# Optimum exposure for contrast between two activated surfaces

## Statement

Two surfaces, A and B, start fully covered by an inhibitor. An activation step, such as a plasma exposure, removes the inhibitor by first-order kinetics, with rate constant $k$ on A and $Rk$ on B, where $0<R<1$. Let $\theta_A$ and $\theta_B$ be the fractions of sites still blocked after an exposure of duration $t$, and define the **coverage contrast** as $C=\theta_B-\theta_A$.

**Theorem.** The contrast has a single maximum for $t\ge 0$. It is reached at

$$kt^\ast=\frac{\ln(1/R)}{1-R}, \tag{1}$$

and its height is

$$C^\ast=(1-R)\,R^{R/(1-R)}. \tag{2}$$

An asterisk marks a value at this maximum. The coverages there are

$$\theta_A^\ast=R^{1/(1-R)},\qquad \theta_B^\ast=R^{R/(1-R)}. \tag{3}$$

**Corollaries.**

1. The optimum time lies between the two removal time constants: $1/k<t^\ast<1/(Rk)$.
2. The peak contrast is independent of $k$ and falls strictly from 1 to 0 as $R$ rises from 0 to 1.
3. Exceeding $t^\ast$ by a given interval loses less contrast than stopping short of it by the same interval.
4. If the next deposition cycle deposits an amount proportional to the free fraction, with the same constant on both surfaces, the difference between the two deposits is greatest at $t^\ast$. Their normalised difference, the selectivity, decreases throughout the exposure.
5. For $\varepsilon$ and $\delta$ between 0 and 1, an exposure giving both $\theta_A\le\varepsilon$ and $\theta_B\ge 1-\delta$ exists if and only if $R\le\ln(1-\delta)/\ln\varepsilon$.

## Premises and conventions

Surface A is the one to be opened for growth, and surface B is the one to be kept blocked. The index $i$ stands for either. The theorem and corollaries 1, 2, 3 and 5 hold under premises P1 to P4. Corollary 4 also uses P5.

**P1. Sites.** Each surface has a fixed number $n_i$ of equivalent sites per unit area. A site is either blocked by inhibitor or free. The coverage $\theta_i$ is the expected fraction of blocked sites, and $\theta_A=\theta_B=1$ at $t=0$.

**P2. Flux.** Both surfaces receive the same laterally uniform flux $\Phi(t)\ge 0$ of the species that removes the inhibitor. The flux is counted in particles per unit area and time and does not depend on the coverages.

**P3. Removal.** In a time $\mathrm{d}t$ a blocked site is freed with probability $\sigma_i\Phi\,\mathrm{d}t$. The effective removal cross-section $\sigma_i$ is a constant of the surface, independent of time, flux and the state of neighbouring sites. The cross-sections obey $0<\sigma_B<\sigma_A$.

**P4. No return.** A freed site stays free during the exposure. Inhibitor neither readsorbs nor migrates from one surface to the other.

**P5. First deposition cycle.** A saturating atomic layer deposition cycle after the exposure deposits an amount $m_i=q(1-\theta_i)$ per unit area. The constant $q>0$ is the deposit on a fully free surface and is the same for A and B.

Logarithms are natural. The symbol $R$ denotes the dimensionless ratio of the removal rates, and a prime denotes a derivative with respect to the reduced exposure $x$ defined below.

## Proof of the theorem

### Step 1. The coverages

By P1, surface $i$ carries $n_i\theta_i$ blocked sites per unit area. By P2 and P3, the expected number freed per unit area in a time $\mathrm{d}t$ is $n_i\theta_i\sigma_i\Phi\,\mathrm{d}t$. By P4 no term restores blocked sites. The constant $n_i$ cancels from the balance, which leaves

$$\frac{\mathrm{d}\theta_i}{\mathrm{d}t}=-\sigma_i\,\Phi(t)\,\theta_i. \tag{4}$$

Define the dose as the time integral of the flux,

$$D(t)=\int_0^t\Phi(t_1)\,\mathrm{d}t_1 .$$

Since $\mathrm{d}D/\mathrm{d}t=\Phi$, the product rule and Eq. (4) give

$$\frac{\mathrm{d}}{\mathrm{d}t}\left(\theta_i\,e^{\sigma_iD}\right)=e^{\sigma_iD}\left(\frac{\mathrm{d}\theta_i}{\mathrm{d}t}+\sigma_i\Phi\,\theta_i\right)=0 .$$

The product $\theta_ie^{\sigma_iD}$ therefore keeps its initial value, which is 1 by P1. Hence $\theta_i=e^{-\sigma_iD}$. With the reduced exposure $x=\sigma_AD$ and the ratio $R=\sigma_B/\sigma_A$, the coverages are

$$\theta_A=e^{-x},\qquad \theta_B=e^{-Rx}. \tag{5}$$

The ordering of the cross-sections in P3 gives $0<R<1$. For a constant positive flux, Eq. (4) is a first-order rate law with $k=\sigma_A\Phi$ on A and $Rk=\sigma_B\Phi$ on B, and $x=kt$. All statements about times refer to this case. Statements about $x$ hold for any flux history, so a pulsed and a continuous exposure of equal dose give equal coverages.

Eliminating $x$ from Eq. (5) gives

$$\theta_B=\theta_A^{\,R}. \tag{6}$$

A change of flux or duration thus moves the pair of coverages along one curve, whose shape is fixed by $R$.

### Step 2. The contrast and its meaning

By Eq. (5), the contrast is

$$C(x)=e^{-Rx}-e^{-x}. \tag{7}$$

It vanishes at $x=0$, where both surfaces are blocked. It tends to zero as $x\to\infty$, where both are free. For every finite $x>0$ it is positive, because $Rx<x$ and the exponential function is increasing.

The definition of $C$ can be rearranged as

$$1-C=\theta_A+(1-\theta_B). \tag{8}$$

The first term on the right is the fraction of A that has not been opened. The second is the fraction of B that has lost its protection. Maximising the contrast is therefore the same as minimising the sum of these two error fractions, counted with equal weight.

### Step 3. Position of the maximum

Differentiating Eq. (7) and taking out the factor $e^{-x}$ gives

$$C'(x)=e^{-x}-Re^{-Rx}=e^{-x}\left[1-Re^{(1-R)x}\right]. \tag{9}$$

The prefactor is positive, so the bracket decides the sign. At $x=0$ the bracket equals $1-R$, which is positive. Because $R>0$ and $1-R>0$, the bracket decreases strictly and without bound as $x$ grows. Being continuous, it passes through zero once, at the point $x^\ast$ where

$$e^{(1-R)x^\ast}=\frac{1}{R}.$$

Taking the logarithm and dividing by $1-R$ yields

$$x^\ast=\frac{\ln(1/R)}{1-R}. \tag{10}$$

The contrast rises strictly for $0\le x<x^\ast$ and falls strictly for $x>x^\ast$. The stationary point is therefore the unique global maximum. With $x=kt$, Eq. (10) is Eq. (1). For an arbitrary flux history the optimum dose is $D^\ast=x^\ast/\sigma_A$.

### Step 4. Height of the maximum

By Eq. (5), the derivative in Eq. (9) equals $\theta_A-R\theta_B$. Its vanishing means

$$\theta_A^\ast=R\,\theta_B^\ast. \tag{11}$$

At the optimum the two surfaces thus lose coverage at the same rate, $k\theta_A^\ast=Rk\theta_B^\ast$. Before it, A loses coverage faster than B. After it, A is so depleted that B loses coverage faster, despite its smaller rate constant.

Inserting Eq. (10) into Eq. (5), and using $\ln(1/R)=-\ln R$, gives

$$\theta_A^\ast=\exp\!\left(\frac{\ln R}{1-R}\right)=R^{1/(1-R)},\qquad \theta_B^\ast=\exp\!\left(\frac{R\ln R}{1-R}\right)=R^{R/(1-R)},$$

which is Eq. (3). Subtracting the coverages with the help of Eq. (11) gives

$$C^\ast=\theta_B^\ast-R\,\theta_B^\ast=(1-R)\,e^{-Rx^\ast}=(1-R)\,R^{R/(1-R)}. \tag{12}$$

This is Eq. (2) and completes the proof of the theorem.

## Proof of the corollaries

### Corollary 1. Bounds on the optimum time

The function $\ln[R+(1-R)v]/(1-R)$ has the derivative $1/[R+(1-R)v]$ with respect to $v$. Evaluating it between $v=0$ and $v=1$ reproduces Eq. (10), so

$$x^\ast=\int_0^1\frac{\mathrm{d}v}{R+(1-R)v}. \tag{13}$$

Inside the interval of integration the denominator lies strictly between $R$ and 1. The integrand therefore lies between 1 and $1/R$, and so does the integral:

$$1<x^\ast<\frac{1}{R}. \tag{14}$$

Division by $k$ gives $1/k<t^\ast<1/(Rk)$.

The denominator in Eq. (13) can be written as $v+R(1-v)$, which increases with $R$ at each $v<1$. Hence $x^\ast$ decreases as $R$ increases. At fixed $k$, a more resistant inhibitor on B calls for a longer exposure. As $R\to1$, the two bounds in Eq. (14) force $x^\ast\to1$. As $R\to0$, Eq. (10) shows that $x^\ast$ grows without bound, with $x^\ast/\ln(1/R)\to1$.

### Corollary 2. Dependence of the peak on the rate ratio

Equation (12) does not contain $k$. Multiplying the flux by a constant divides the optimum time by that constant and leaves the peak contrast unchanged.

To find the dependence on $R$, regard Eq. (7) as a function $C(x,R)$ of two variables, so that $C^\ast=C(x^\ast(R),R)$. The chain rule gives

$$\frac{\mathrm{d}C^\ast}{\mathrm{d}R}=\left.\frac{\partial C}{\partial x}\right|_{x^\ast}\frac{\mathrm{d}x^\ast}{\mathrm{d}R}+\left.\frac{\partial C}{\partial R}\right|_{x^\ast}=-x^\ast\theta_B^\ast<0. \tag{15}$$

The first term vanishes because $x^\ast$ is a stationary point, and the second follows from $\partial C/\partial R=-xe^{-Rx}$. The peak contrast thus decreases strictly with $R$.

For the limit of equal rates, corollary 1 gives $Rx^\ast\to1$. Equation (12) then shows that the peak vanishes linearly in $1-R$:

$$\lim_{R\to1}\frac{C^\ast}{1-R}=\frac{1}{e}. \tag{16}$$

For the opposite limit, write $L=\ln(1/R)$ and $y=Rx^\ast=RL/(1-R)$, so that $C^\ast=(1-R)e^{-y}$. For $y>0$, Taylor's theorem with remainder gives $1-y<e^{-y}<1-y+y^2/2$. Multiply these inequalities by $1-R$, subtract them from 1 and use $(1-R)y=RL$. The result is

$$R(1+L)-\frac{R^2L^2}{2(1-R)}<1-C^\ast<R(1+L). \tag{17}$$

Both bounds tend to zero as $R\to0$, so $C^\ast\to1$, which completes the proof. The ratio of the two bounds tends to 1 in the same limit. The smallest attainable sum of error fractions in Eq. (8) therefore behaves asymptotically as $R[1+\ln(1/R)]$.

### Corollary 3. Shape of the peak and exposure window

Let $u=x-x^\ast$ be the departure from the optimum, with $u\ge-x^\ast$. By Eqs. (5) and (11), the coverages are $\theta_B=\theta_B^\ast e^{-Ru}$ and $\theta_A=R\theta_B^\ast e^{-u}$. Dividing their difference by $C^\ast=(1-R)\theta_B^\ast$ gives the relative contrast

$$g(u)=\frac{C(x^\ast+u)}{C^\ast}=\frac{e^{-Ru}-Re^{-u}}{1-R}. \tag{18}$$

For $0<u\le x^\ast$, an excess $u$ and a shortfall $u$ can be compared directly. Collecting the exponentials into hyperbolic sines and using their power series gives

$$g(u)-g(-u)=\frac{2\,[R\sinh u-\sinh(Ru)]}{1-R}=\frac{2}{1-R}\sum_{j=1}^{\infty}\frac{R-R^{2j+1}}{(2j+1)!}\,u^{2j+1}. \tag{19}$$

The terms linear in $u$ have cancelled. Every remaining term is positive, since $R^{2j+1}<R$ for $j\ge1$. Hence $g(u)>g(-u)$, which proves the corollary.

Define the exposure window as the range in which the contrast is at least $(1-\eta)C^\ast$, for a tolerated relative loss $0<\eta<1$. By step 3, $g$ rises strictly from 0 at $u=-x^\ast$ to 1 at $u=0$ and then falls strictly towards 0. The equation

$$g(u)=1-\eta \tag{20}$$

therefore has one negative root $u_-$ and one positive root $u_+$. The window runs from $t_-=(x^\ast+u_-)/k$ to $t_+=(x^\ast+u_+)/k$. Equation (19) gives $g(|u_-|)>g(u_-)=1-\eta$. Since $g$ decreases for positive arguments, it follows that $u_+>|u_-|$: the window extends further on the long side.

Expanding the exponentials in Eq. (18) gives

$$g(u)=1-\frac{R}{2}u^2+\frac{R(1+R)}{6}u^3+O(u^4). \tag{21}$$

The curvature of the contrast at its peak is thus $C''(x^\ast)=-RC^\ast$. To solve Eq. (20) for small $\eta$ at fixed $R$, put $w=\sqrt{2\eta/R}$ and $u=\pm w+d$, with $d$ of order $w^2$. The terms of order $w^2$ balance by the definition of $w$. Those of order $w^3$ require $Rwd=R(1+R)w^3/6$, so

$$u_\pm=\pm w+\frac{1+R}{6}\,w^2+O(w^3). \tag{22}$$

To leading order, the window has a duration $2w/k$, proportional to the square root of the tolerated loss.

### Corollary 4. Contrast and selectivity

By P5, the difference between the deposits of the first cycle is

$$m_A-m_B=q\,(\theta_B-\theta_A)=qC .$$

It is proportional to the contrast and is therefore greatest at $x^\ast$. For $x>0$, define the selectivity as the normalised difference

$$S=\frac{m_A-m_B}{m_A+m_B}=\frac{C}{2-\theta_A-\theta_B}=\frac{1-\rho}{1+\rho},\qquad \rho=\frac{m_B}{m_A}=\frac{1-e^{-Rx}}{1-e^{-x}}. \tag{23}$$

The logarithmic derivative of the deposit ratio $\rho$ is

$$\frac{\rho'}{\rho}=\frac{R}{e^{Rx}-1}-\frac{1}{e^{x}-1}. \tag{24}$$

Its sign follows from a term-by-term comparison of two series:

$$\frac{e^{Rx}-1}{R}=\sum_{j=1}^{\infty}\frac{R^{j-1}x^j}{j!}<\sum_{j=1}^{\infty}\frac{x^j}{j!}=e^x-1 .$$

Both sides are positive, so taking reciprocals reverses the inequality and makes Eq. (24) positive. Thus $\rho$ increases strictly with exposure. Since $\mathrm{d}S/\mathrm{d}\rho=-2/(1+\rho)^2$ is negative, $S$ decreases strictly, as claimed.

As $x\to0$, the numerator and denominator of $\rho$ behave as $Rx$ and $x$, so $\rho\to R$. As $x\to\infty$, $\rho\to1$. The selectivity therefore falls from the limiting value

$$S_0=\frac{1-R}{1+R} \tag{25}$$

towards zero. It approaches $S_0$ where both deposits vanish, and it has no maximum at any positive exposure. At the contrast optimum, Eqs. (11) and (23) give

$$S^\ast=\frac{C^\ast}{2-(1+R)\,\theta_B^\ast}. \tag{26}$$

### Corollary 5. Separate limits on the two coverages

By Eq. (5), the requirement $\theta_A\le\varepsilon$ is equivalent to $x\ge\ln(1/\varepsilon)$. The requirement $\theta_B\ge1-\delta$ is equivalent to $Rx\le-\ln(1-\delta)$. Together they read

$$\ln\frac{1}{\varepsilon}\le x\le\frac{1}{R}\ln\frac{1}{1-\delta}. \tag{27}$$

This interval contains a point if and only if its lower end does not exceed its upper end. Multiplying that condition by the positive number $R/\ln(1/\varepsilon)$ gives

$$R\le R_c=\frac{\ln(1-\delta)}{\ln\varepsilon}. \tag{28}$$

The flux does not appear in Eq. (28). When $R>R_c$, no choice of flux or duration meets both requirements under P1 to P4.

## Unequal initial coverages

Replace the initial condition in P1 by $\theta_A=a$ and $\theta_B=b$, with $0<a\le1$ and $0<b\le1$, and keep the other premises. Step 1 then gives $\theta_A=ae^{-x}$ and $\theta_B=be^{-Rx}$, and Eq. (9) becomes

$$C'(x)=e^{-x}\left[a-Rb\,e^{(1-R)x}\right].$$

The bracket again decreases strictly. If $a\le Rb$, it is negative for every $x>0$, and the contrast is greatest without any exposure. If $a>Rb$, it changes sign once. Equation (11) still holds at that point, and the operations of steps 3 and 4 give

$$x^\ast=\frac{\ln[a/(Rb)]}{1-R},\qquad C^\ast=(1-R)\,b\left(\frac{Rb}{a}\right)^{R/(1-R)}. \tag{29}$$

For $a=b$, the optimum exposure is that of Eq. (10), and the peak of Eq. (2) is multiplied by the common initial coverage.

## Numerical illustration: H₂ plasma on Ru and SiO₂

Consider a model in which surface A stands for Ru and surface B for SiO₂. Both start fully blocked, obey P1 to P5, and receive hydrogen atoms from the same H₂ plasma. The model assumes that removal is faster on Ru, with an assumed ratio $R$ = 0.1. It also takes an assumed constant flux $\Phi$ = 1.0 × 10¹⁶ cm⁻² s⁻¹ and an assumed cross-section $\sigma_A$ = 2.0 × 10⁻¹⁷ cm². All results below belong to this model and are not measured properties of the two materials.

The rate constants are $k$ = 0.20 s⁻¹ on Ru and $Rk$ = 0.020 s⁻¹ on SiO₂. Equation (10) gives $x^\ast$ = 2.56. The optimum time is then $t^\ast$ = 12.8 s, and the optimum dose is $D^\ast$ = 1.28 × 10¹⁷ cm⁻². As corollary 1 requires, this time lies between the time constants of 5 s and 50 s.

By Eq. (3), a fraction $\theta_A^\ast$ = 0.0774 of the Ru sites and a fraction $\theta_B^\ast$ = 0.774 of the SiO₂ sites remain blocked. The peak contrast is $C^\ast$ = 0.697. The summed error fraction is $1-C^\ast$ = 0.303, between the bounds 0.301 and 0.330 of Eq. (17). Its larger part is the opened fraction of SiO₂, 0.226. The first-cycle selectivity from Eq. (26) is $S^\ast$ = 0.607, below the limiting value $S_0$ = 0.818.

For a tolerated loss $\eta$ = 0.05, the roots of Eq. (20) are $u_-$ = −0.848 and $u_+$ = 1.23. The window runs from 8.55 s to 18.9 s. The exposure may thus stop 4.24 s early or run 6.15 s late. The table evaluates Eqs. (5), (7) and (23) at the optimum, at the window edges and at one time on either side of the window.

| Exposure | $t$ (s) | $\theta_A$ (Ru) | $\theta_B$ (SiO₂) | $C$ | $S$ |
|---|---|---|---|---|---|
| Short | 2 | 0.670 | 0.961 | 0.290 | 0.787 |
| Lower edge | 8.55 | 0.181 | 0.843 | 0.662 | 0.678 |
| Optimum | 12.8 | 0.0774 | 0.774 | 0.697 | 0.607 |
| Upper edge | 18.9 | 0.0226 | 0.685 | 0.662 | 0.512 |
| Long | 30 | 0.00248 | 0.549 | 0.546 | 0.377 |

The contrast passes through its maximum in the middle row, while the selectivity falls from each row to the next.

The contrast climbs steeply to its peak at $t^\ast$ = 12.8 s and decays more slowly, so the window from $t_-$ to $t_+$ extends further on the long side. The figure plots it against exposure time, together with the two coverages and the selectivity, for $R$ = 0.1 and $k$ = 0.20 s⁻¹. Once Ru is almost free, the contrast follows the slow decay of the SiO₂ coverage, whereas the selectivity falls from $S_0$ = 0.818 throughout the exposure.

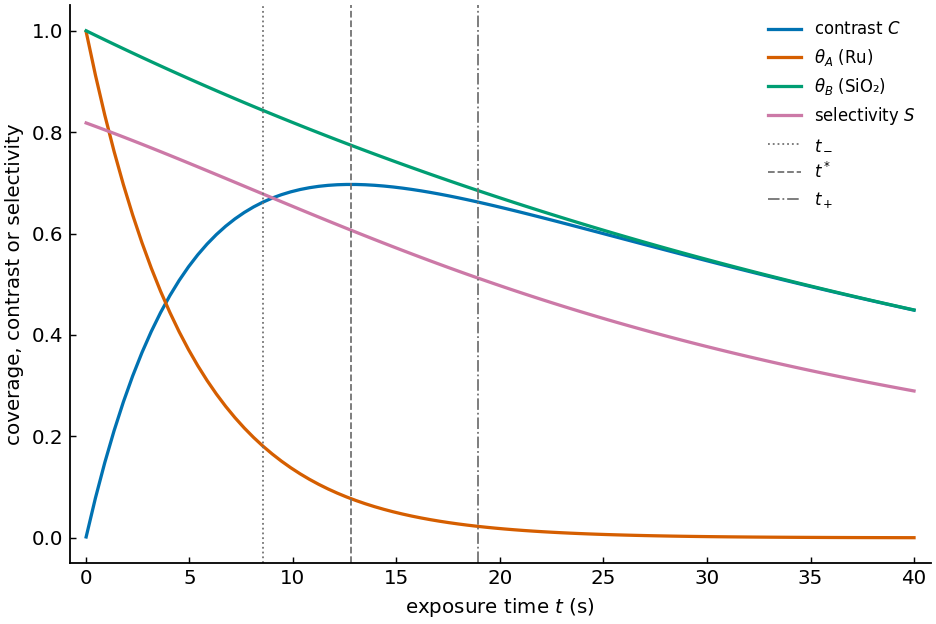

Finally, require that at most a fraction $\varepsilon$ = 0.01 of the Ru sites stay blocked and at most a fraction $\delta$ = 0.1 of the SiO₂ sites be opened. By Eq. (27), the first condition needs at least 23.0 s, while the second allows at most 5.27 s, so the two are incompatible. By Eq. (6), the SiO₂ coverage has fallen to 0.631 by the time the Ru condition is met. Meeting both requires a rate ratio no greater than $R_c$ = 0.0229, which is below the assumed ratio of 0.1.